**Flattening length set by pad compliance**

**Result.** A rigidly held silicon wafer carries a surface ripple h = a cos qx, with h counted positive towards the pad, wavelength λ and wavenumber q = 2π/λ. It is polished at mean pressure p₀. The model pad is a thick elastic body of plane-strain modulus E* = E/(1 − ν²), covered by a Winkler skin of stiffness kp per area. After mean removal M the amplitude is

a(M) = a(0) exp(−M/Λ), with Λ = p₀ [1/kp + 2/(E*q)] = p₀ [1/kp + λ/(πE*)].

The flattening length Λ is the mean removal that lowers the amplitude by a factor e. It has two limits:

- Winkler pad (E* → ∞): Λ = p₀/kp. This does not depend on q, so every zero-mean height error falls by the same factor.
- Thick elastic pad (kp → ∞): Λ = 2p₀/(E*q).

**Premises.** Removal follows Preston's law with uniform coefficient K and sliding speed V. The pad responds linearly and without delay, and shear traction is left out of its deformation. Slopes are small, wafer edges are disregarded, and contact is full. Full contact means a ≤ Λ, as shown below.

**Proof.** Let the pressure be p₀ + P cos qx. The skin is compressed by the ripple part P/kp.

For the thick body, let z point into the pad. The Airy function

φ = (P/q²)(1 + qz) e^(−qz) cos qx

is biharmonic and gives

σzz = ∂²φ/∂x² = −P(1 + qz) e^(−qz) cos qx,
σxx = ∂²φ/∂z² = −P(1 − qz) e^(−qz) cos qx.

At z = 0 the normal stress is −P cos qx and the shear stress −∂²φ/∂x∂z vanishes, as required. In plane strain

εzz = [(1 + ν)/E] [(1 − ν)σzz − νσxx].

Over 0 < z < ∞, (1 + qz)e^(−qz) integrates to 2/q and (1 − qz)e^(−qz) to zero. With no ripple displacement at great depth, the surface displacement is −∫εzz dz = [2P/(E*q)] cos qx.

Skin and body carry the same pressure, so their displacements add to the ripple:

a = P [1/kp + 2/(E*q)] = PΛ/p₀.

Preston's law gives da/dt = −KVP and dM/dt = KVp₀. Division yields da/dM = −P/p₀ = −a/Λ, which integrates to the stated exponential. The lowest pressure is p₀(1 − a/Λ), so contact is full when a ≤ Λ. Since a falls, contact that is full at the start stays full.

**Inverse problem.** Two 300 mm silicon wafers, each with one ripple, are polished on the same hard polyurethane pad, represented by the model above. The data are made for this exercise and rounded to whole nanometres:

| Wafer | λ (mm) | Amplitude before, a (nm) | Amplitude after, b (nm) |
|---|---|---|---|
| 1 | 2 | 200 | 43 |
| 2 | 8 | 300 | 148 |

For both wafers p₀ = 20 kPa and M = 1000 nm. The standard uncertainties are s = 1 nm for each amplitude, rounding included, and rp = 2 % for p₀ and rM = 1 % for M. The last two errors are common to both wafers. All errors are independent, and the wavelengths are taken as exact. Find E* and kp.

**Answer.** With Λᵢ = M/ln(aᵢ/bᵢ),

E* = p₀(λ₂ − λ₁)/[π(Λ₂ − Λ₁)],
kp = p₀(λ₂ − λ₁)/(λ₂Λ₁ − λ₁Λ₂).

The data give Λ₁ = 651 nm and Λ₂ = 1420 nm, hence

E* = 49.9 MPa, with standard uncertainty 1.6 MPa;
kp = 50.5 GPa/m, with standard uncertainty 2.2 GPa/m.

Each starting amplitude is below its Λ, so the inferred parameters satisfy the full-contact premise.

**Derivation of the inversion.** Λ is linear in λ, with slope p₀/(πE*) and intercept p₀/kp. The line through the two points has slope (Λ₂ − Λ₁)/(λ₂ − λ₁) and intercept (λ₂Λ₁ − λ₁Λ₂)/(λ₂ − λ₁). Solving for E* and kp gives the formulas above.

The flattening length rises with wavelength along a straight line through the two wafers' values, starting at the Winkler value p₀/kp = 396 nm and running parallel to the thick elastic limit. The plot shows Λ against λ for the full model and its two limits, with p₀ = 20 kPa and the inferred E* = 49.9 MPa and kp = 50.5 GPa/m held fixed. The two limits cross at λ = πE*/kp = 3.10 mm, where skin and thick body contribute equally to Λ.

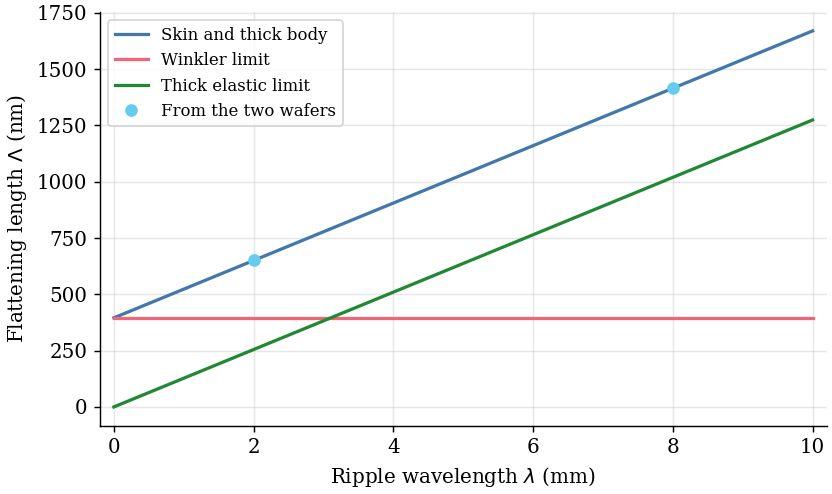

**Derivation of the errors.** To first order, amplitude errors shift Λᵢ by

εᵢ = (Λᵢ²/M)(δbᵢ/bᵢ − δaᵢ/aᵢ),

with standard deviation sᵢ = (Λᵢ²/M) s √(1/aᵢ² + 1/bᵢ²). Here s₁ = 10 nm and s₂ = 15 nm. An error in M scales both Λᵢ alike, so E* and kp are both proportional to p₀/M. Therefore

δE*/E* = δp₀/p₀ − δM/M − (ε₂ − ε₁)/(Λ₂ − Λ₁),
δkp/kp = δp₀/p₀ − δM/M − (λ₂ε₁ − λ₁ε₂)/(λ₂Λ₁ − λ₁Λ₂).

Independent errors add in squares:

(σE/E*)² = rp² + rM² + (s₁² + s₂²)/(Λ₂ − Λ₁)²,
(σk/kp)² = rp² + rM² + (λ₂²s₁² + λ₁²s₂²)/(λ₂Λ₁ − λ₁Λ₂)².

The relative uncertainties are 3.3 % for E* and 4.3 % for kp. Since Λ₂ − Λ₁ = p₀(λ₂ − λ₁)/(πE*), the amplitude term in σE/E* grows without bound as the two wavelengths approach each other at fixed p₀, E*, s₁ and s₂.